# Suboxide-limited growth and gallium-flux etching of gallium oxide

In the growth model derived here, gallium from a molecular beam reaches the film in two oxidation steps. The first makes the volatile suboxide Ga₂O, and the second turns Ga₂O into solid Ga₂O₃. Both steps draw on the same supply of active oxygen. The growth rate therefore rises with gallium flux, peaks, falls to zero, and gives way to etching if surplus gallium attacks the film.

## Quantities and sign convention

All fluxes are numbers of particles per unit area and unit time.

- $F_{\mathrm{Ga}}>0$ is the flux of gallium atoms that arrive and stick.
- $F_{\mathrm O}>0$ is the flux of active oxygen, counted in atoms. Oxygen that arrives but cannot react is left out of it.
- $G$ is the net rate at which Ga₂O₃ formula units are added to the film. Growth has $G>0$ and etching has $G<0$.
- $E=-G$ is the etch flux when the film loses material.
- $D$ is the flux of Ga₂O molecules that desorb.
- $r=F_{\mathrm{Ga}}/F_{\mathrm O}$ is the flux ratio.

One formula unit holds two gallium atoms and three oxygen atoms, so $G$ is neither a gallium-atom flux nor an oxygen-atom flux.

## Premises

1. **Steady state.** The adsorbed amounts of Ga, O and Ga₂O do not change with time. What arrives must enter the film or leave the surface.
2. **First oxidation step.** Arriving gallium has first claim on arriving active oxygen. The reaction
$$2\,\mathrm{Ga}+\mathrm O\rightarrow \mathrm{Ga_2O}\tag{1}$$
runs until one of its two reactants is used up.
3. **Second oxidation step.** The oxygen that remains oxidises the suboxide by
$$\mathrm{Ga_2O}+2\,\mathrm O\rightarrow \mathrm{Ga_2O_3},\tag{2}$$
again until one reactant is used up. The product stays in the film.
4. **Desorption.** Ga₂O that is not oxidised desorbs. Active oxygen that finds no partner also leaves.
5. **Surplus gallium.** Gallium atoms that find no arriving oxygen can take oxygen from the film. A fraction $\eta$ of them, with $0\le\eta\le1$, does so and leaves as Ga₂O. The remaining fraction $1-\eta$ desorbs as atoms.
6. **No other path.** The film does not decompose by itself, and it is thick enough to supply the oxygen taken in premise 5.

## Step 1: suboxide production

Let $R_1$ be the rate of reaction (1), counted in Ga₂O molecules. Each molecule needs two gallium atoms and one oxygen atom. The supplies therefore impose $R_1\le F_{\mathrm{Ga}}/2$ and $R_1\le F_{\mathrm O}$. By premise 2 the reaction proceeds until the tighter limit is reached:

$$R_1=\min\!\left(\frac{F_{\mathrm{Ga}}}{2},\,F_{\mathrm O}\right).\tag{3}$$

The two limits coincide at $F_{\mathrm{Ga}}=2F_{\mathrm O}$. This divides the problem into two cases. For $r\le2$ all gallium becomes Ga₂O. For $r>2$ all active oxygen is used in reaction (1), and gallium is left over.

## Step 2: oxidation of the suboxide for $r\le2$

In this case $R_1=F_{\mathrm{Ga}}/2$. Each Ga₂O molecule has consumed one oxygen atom, so the remaining oxygen flux is

$$F_{\mathrm O}-R_1=F_{\mathrm O}-\frac{F_{\mathrm{Ga}}}{2}\ge0.\tag{4}$$

Reaction (2) needs one Ga₂O molecule and two oxygen atoms per formula unit. Its rate is bounded by the suboxide supply $F_{\mathrm{Ga}}/2$ and by half the remaining oxygen flux. Premise 3 again selects the tighter bound:

$$G=\min\!\left[\frac{F_{\mathrm{Ga}}}{2},\;\frac12\left(F_{\mathrm O}-\frac{F_{\mathrm{Ga}}}{2}\right)\right]
=\min\!\left[\frac{F_{\mathrm{Ga}}}{2},\;\frac{F_{\mathrm O}}{2}-\frac{F_{\mathrm{Ga}}}{4}\right].\tag{5}$$

The first bound applies when

$$\frac{F_{\mathrm{Ga}}}{2}\le\frac{F_{\mathrm O}}{2}-\frac{F_{\mathrm{Ga}}}{4}
\quad\Longleftrightarrow\quad
\frac{3F_{\mathrm{Ga}}}{4}\le\frac{F_{\mathrm O}}{2}
\quad\Longleftrightarrow\quad
F_{\mathrm{Ga}}\le\frac{2F_{\mathrm O}}{3}.$$

The growth law is therefore

$$G=\begin{cases}
\dfrac{F_{\mathrm{Ga}}}{2}, & 0<F_{\mathrm{Ga}}\le\dfrac{2F_{\mathrm O}}{3},\\
\dfrac{F_{\mathrm O}}{2}-\dfrac{F_{\mathrm{Ga}}}{4}, & \dfrac{2F_{\mathrm O}}{3}\le F_{\mathrm{Ga}}\le2F_{\mathrm O}.
\end{cases}\tag{6}$$

The first branch is limited by gallium. The second is limited by the oxygen left for the second oxidation step. At $F_{\mathrm{Ga}}=2F_{\mathrm O}$ no oxygen is left for that step, and $G=0$.

## The maximum growth rate

Equation (5) implies two inequalities at once:

$$G\le\frac{F_{\mathrm{Ga}}}{2},\qquad G\le\frac{F_{\mathrm O}}{2}-\frac{F_{\mathrm{Ga}}}{4}.$$

Multiply the first by $1/3$, the second by $2/3$, and add. The weights sum to one, and the gallium terms cancel:

$$G\le\frac{F_{\mathrm{Ga}}}{6}+\frac{F_{\mathrm O}}{3}-\frac{F_{\mathrm{Ga}}}{6}=\frac{F_{\mathrm O}}{3}.\tag{7}$$

Equality requires both inequalities to be equalities, which happens at $F_{\mathrm{Ga}}=2F_{\mathrm O}/3$. Hence

$$G_{\max}=\frac{F_{\mathrm O}}{3}\quad\text{at}\quad r=\frac23.\tag{8}$$

The ratio $2/3$ is the Ga:O atomic ratio of Ga₂O₃. At this point every arriving gallium atom and every active oxygen atom enters the film. The ratio 2, where growth stops, is the Ga:O atomic ratio of Ga₂O. There, every arriving atom leaves in the suboxide.

## Why the falling slope is one quarter

On the second branch, raise the gallium flux by a small amount $\delta$ while $F_{\mathrm O}$ stays fixed.

- The added gallium forms $\delta/2$ more Ga₂O and consumes $\delta/2$ more oxygen.
- Reaction (2) uses two oxygen atoms per formula unit, so this loss of oxygen lowers $G$ by $\delta/4$.
- Desorption rises by the $\delta/2$ newly formed molecules and by the $\delta/4$ molecules that are no longer oxidised. The total rise is $3\delta/4$.

The added gallium thus removes oxygen from suboxide that would otherwise have become film.

## Check by counting atoms

On the second branch all gallium and oxygen either enter the film or leave as Ga₂O. Conservation of each element gives

$$F_{\mathrm{Ga}}=2G+2D,\qquad F_{\mathrm O}=3G+D.\tag{9}$$

Insert $D=F_{\mathrm O}-3G$ into the gallium balance:

$$F_{\mathrm{Ga}}=2G+2F_{\mathrm O}-6G=2F_{\mathrm O}-4G.$$

Solving for $G$, and then for $D$, yields

$$G=\frac{F_{\mathrm O}}{2}-\frac{F_{\mathrm{Ga}}}{4},\qquad
D=\frac{3F_{\mathrm{Ga}}}{4}-\frac{F_{\mathrm O}}{2}.\tag{10}$$

The first expression agrees with equation (6). The second vanishes at $r=2/3$ and equals $F_{\mathrm O}$ at $r=2$, as the two reaction steps require.

On the first branch no Ga₂O desorbs. The gallium balance gives $G=F_{\mathrm{Ga}}/2$, and the unused oxygen flux is $F_{\mathrm O}-3F_{\mathrm{Ga}}/2$. This flux is nonnegative for $r\le2/3$.

## Gallium use and the two settings for one growth rate

The fraction of arriving gallium that enters the film is $Y=2G/F_{\mathrm{Ga}}$. Equation (6) gives $Y=1$ on the first branch. On the second,

$$Y=\frac{F_{\mathrm O}}{F_{\mathrm{Ga}}}-\frac12=\frac1r-\frac12.\tag{11}$$

This falls from 1 at $r=2/3$ to 0 at $r=2$.

Write $g=G/F_{\mathrm O}$. For a target growth rate with $0<g<1/3$, equation (6) has one solution on each branch:

$$r_{\text{low}}=2g,\qquad r_{\text{high}}=2-4g.\tag{12}$$

At $r_{\text{low}}$ no suboxide desorbs. At $r_{\text{high}}$, equation (10) gives

$$\frac{D}{F_{\mathrm O}}=\frac34(2-4g)-\frac12=1-3g.$$

A growth rate below the maximum therefore does not fix the gallium flux. The sign of the response does identify the branch: if more gallium raises $G$, the surface is on the first branch, and if it lowers $G$, the surface is on the second.

## Above a flux ratio of two: etching

For $r>2$, equation (3) gives $R_1=F_{\mathrm O}$. All arriving active oxygen is bound in Ga₂O, so reaction (2) receives none and adds nothing to the film. The gallium left over is

$$S=F_{\mathrm{Ga}}-2F_{\mathrm O}>0.\tag{13}$$

The reaction of this surplus with the film follows from reactions (1) and (2). Reverse reaction (2), so that one film unit gives up two oxygen atoms and becomes Ga₂O:

$$\mathrm{Ga_2O_3}\rightarrow\mathrm{Ga_2O}+2\,\mathrm O.$$

Take reaction (1) twice, so that these two oxygen atoms bind four gallium atoms:

$$4\,\mathrm{Ga}+2\,\mathrm O\rightarrow2\,\mathrm{Ga_2O}.$$

In the sum the free oxygen cancels:

$$4\,\mathrm{Ga}+\mathrm{Ga_2O_3}\rightarrow3\,\mathrm{Ga_2O}.\tag{14}$$

This sum fixes the atom count of the etch reaction and makes no claim about its microscopic path. Both sides hold six gallium atoms and three oxygen atoms.

By premise 5 a flux $\eta S$ of gallium atoms takes part. Reaction (14) removes one formula unit per four such atoms, hence

$$E=-G=\frac{\eta}{4}\left(F_{\mathrm{Ga}}-2F_{\mathrm O}\right),\qquad F_{\mathrm{Ga}}>2F_{\mathrm O}.\tag{15}$$

The desorbing suboxide has two sources. Arriving oxygen supplies $F_{\mathrm O}$ molecules, and etching supplies three molecules per removed formula unit. The flux of gallium that desorbs as atoms is called $A$:

$$D=F_{\mathrm O}+3E,\qquad A=(1-\eta)\left(F_{\mathrm{Ga}}-2F_{\mathrm O}\right).\tag{16}$$

The gallium balance confirms the factor of four. The film releases $2E$ gallium atoms, so the outgoing gallium must satisfy $2D+A=F_{\mathrm{Ga}}+2E$. Inserting equation (16) gives

$$2F_{\mathrm O}+6E+(1-\eta)S=2F_{\mathrm O}+S+2E
\quad\Longrightarrow\quad 4E=\eta S.$$

Two limits connect etching to the growth law.

- For $\eta=0$ the surplus gallium desorbs as atoms. Then $G=0$ for all $r>2$: growth has stopped and the film thickness is constant.
- For $\eta=1$ equation (15) becomes $G=F_{\mathrm O}/2-F_{\mathrm{Ga}}/4$. The second branch of equation (6) then continues through zero with unchanged slope.

For values between these limits, the slope of $G$ against $F_{\mathrm{Ga}}$ changes from $-1/4$ below $r=2$ to $-\eta/4$ above it.

## The complete law

| Flux ratio $r$ | Net growth $G/F_{\mathrm O}$ | Suboxide desorption $D/F_{\mathrm O}$ | What limits or drives the rate |
|---|---|---|---|
| $0<r\le2/3$ | $r/2$ | $0$ | gallium supply |
| $2/3\le r\le2$ | $1/2-r/4$ | $3r/4-1/2$ | oxygen left for the second step |
| $r>2$ | $-\eta(r-2)/4$ | $1+3\eta(r-2)/4$ | surplus gallium |

The expressions for $G$ and for $D$ agree where neighbouring rows meet, so both fluxes are continuous in $r$.

Compared for $\eta=0$, $1/2$ and $1$, the net growth $G/F_{\mathrm O}$ plotted against $r$ is the same up to $r=2$ and differs only beyond it. The shared part peaks at $r=2/3$ and falls to zero at $r=2$. From there the curve for $\eta=0$ stays at zero, while the other two continue into etching, more steeply for the larger $\eta$.

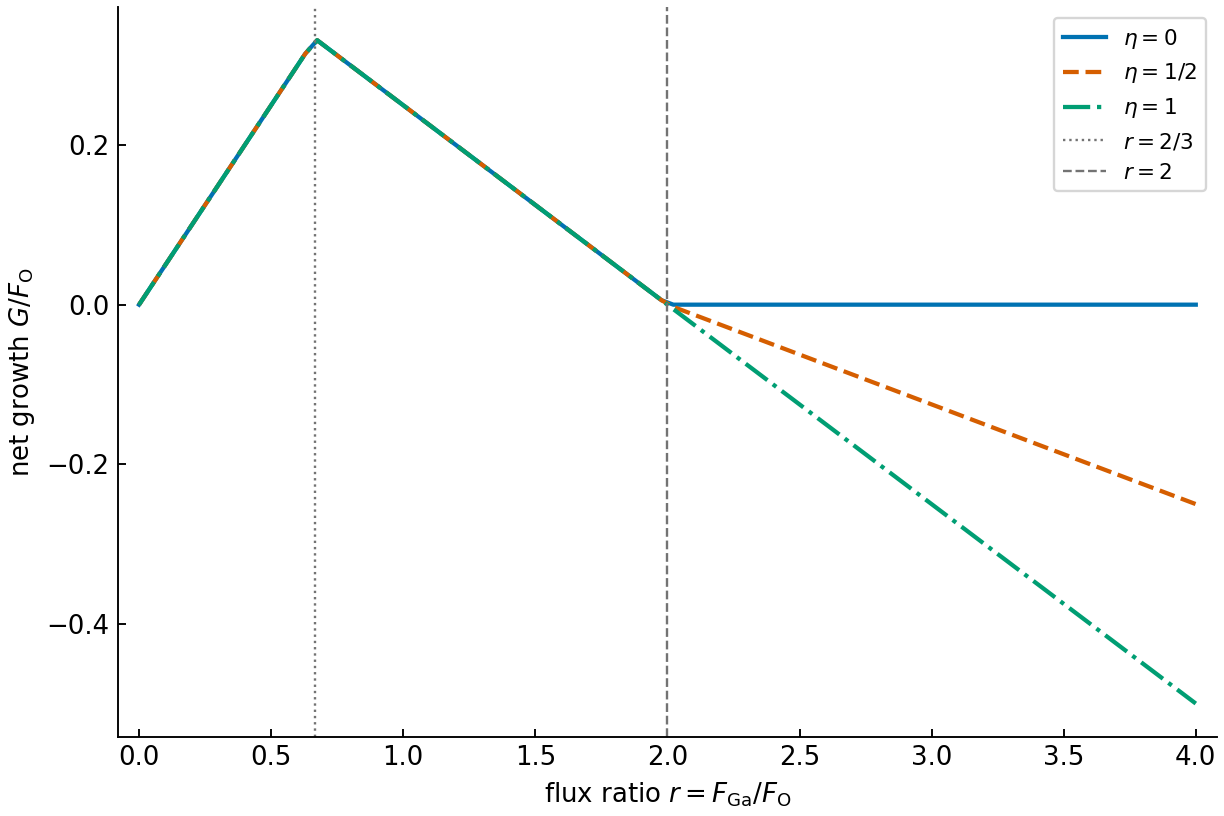

## From flux to thickness

Let $n$ be the number of Ga₂O₃ formula units per unit volume of film. Etching an area $a$ for a time $t$ removes $E\,a\,t$ formula units. The same number is $n\,a\,\Delta z$, where $\Delta z$ is the removed thickness. Equating the two gives

$$v=\frac{\Delta z}{t}=\frac{E}{n}=\frac{\eta}{4n}\left(F_{\mathrm{Ga}}-2F_{\mathrm O}\right).\tag{17}$$

Equation (17) also gives the active oxygen flux from two etch runs. Let the runs have the same $F_{\mathrm O}$, the same $n$ and the same $\eta>0$, but different gallium fluxes $F_1$ and $F_2$, both above $2F_{\mathrm O}$. Their etch rates are

$$v_1=k(F_1-2F_{\mathrm O}),\qquad v_2=k(F_2-2F_{\mathrm O}),\qquad k=\frac{\eta}{4n}.$$

Then $F_1v_2-F_2v_1=2kF_{\mathrm O}(F_2-F_1)$ and $v_2-v_1=k(F_2-F_1)$. Division removes $k$:

$$F_{\mathrm O}=\frac{F_1v_2-F_2v_1}{2\,(v_2-v_1)}.\tag{18}$$

Neither $n$ nor $\eta$ is needed for this result. If $n$ is known, the difference of the two rates also gives $\eta=4n(v_2-v_1)/(F_2-F_1)$.

## Numerical illustration: etching without net growth

Consider a model gallium oxide film under an active oxygen flux of 2 × 10¹⁴ cm⁻² s⁻¹ and a gallium flux of 5 × 10¹⁴ cm⁻² s⁻¹. The film has an assumed density of 2 × 10²² formula units per cm³, and an assumed fraction $\eta$ = 0.8 of the surplus gallium reacts with it. The exposure lasts 600 s.

**Regime.** The flux ratio is $r$ = 2.5. This exceeds 2, so equation (15) applies and there is no net growth.

**Surplus gallium.** Equation (13) gives $S$ = 1.00 × 10¹⁴ cm⁻² s⁻¹.

**Etch flux.** Equation (15) gives $E$ = 2.00 × 10¹³ formula units per cm² and second. The net growth flux is $G=-E$.

**Outgoing fluxes.** Equation (16) gives a Ga₂O flux of 2.60 × 10¹⁴ cm⁻² s⁻¹ and an atomic gallium flux of 2.00 × 10¹³ cm⁻² s⁻¹. Together they carry away 5.40 × 10¹⁴ gallium atoms per cm² and second. The beam and the dissolving film supply $F_{\mathrm{Ga}}+2E$ = 5.40 × 10¹⁴ cm⁻² s⁻¹, so the balance closes.

**Removed thickness.** Equation (17) gives an etch rate of 0.0100 nm/s. Over the exposure the model film loses 6 nm. With $\eta=1$ the same fluxes would remove 7.50 nm, which is the upper bound set by the atom count of reaction (14).

**Where etching ends.** At the same oxygen flux, etching stops when the gallium flux is lowered to $2F_{\mathrm O}$ = 4.00 × 10¹⁴ cm⁻² s⁻¹. Lowering it further to $2F_{\mathrm O}/3$ = 1.33 × 10¹⁴ cm⁻² s⁻¹ brings the film to its maximum growth flux, $F_{\mathrm O}/3$ = 6.67 × 10¹³ formula units per cm² and second.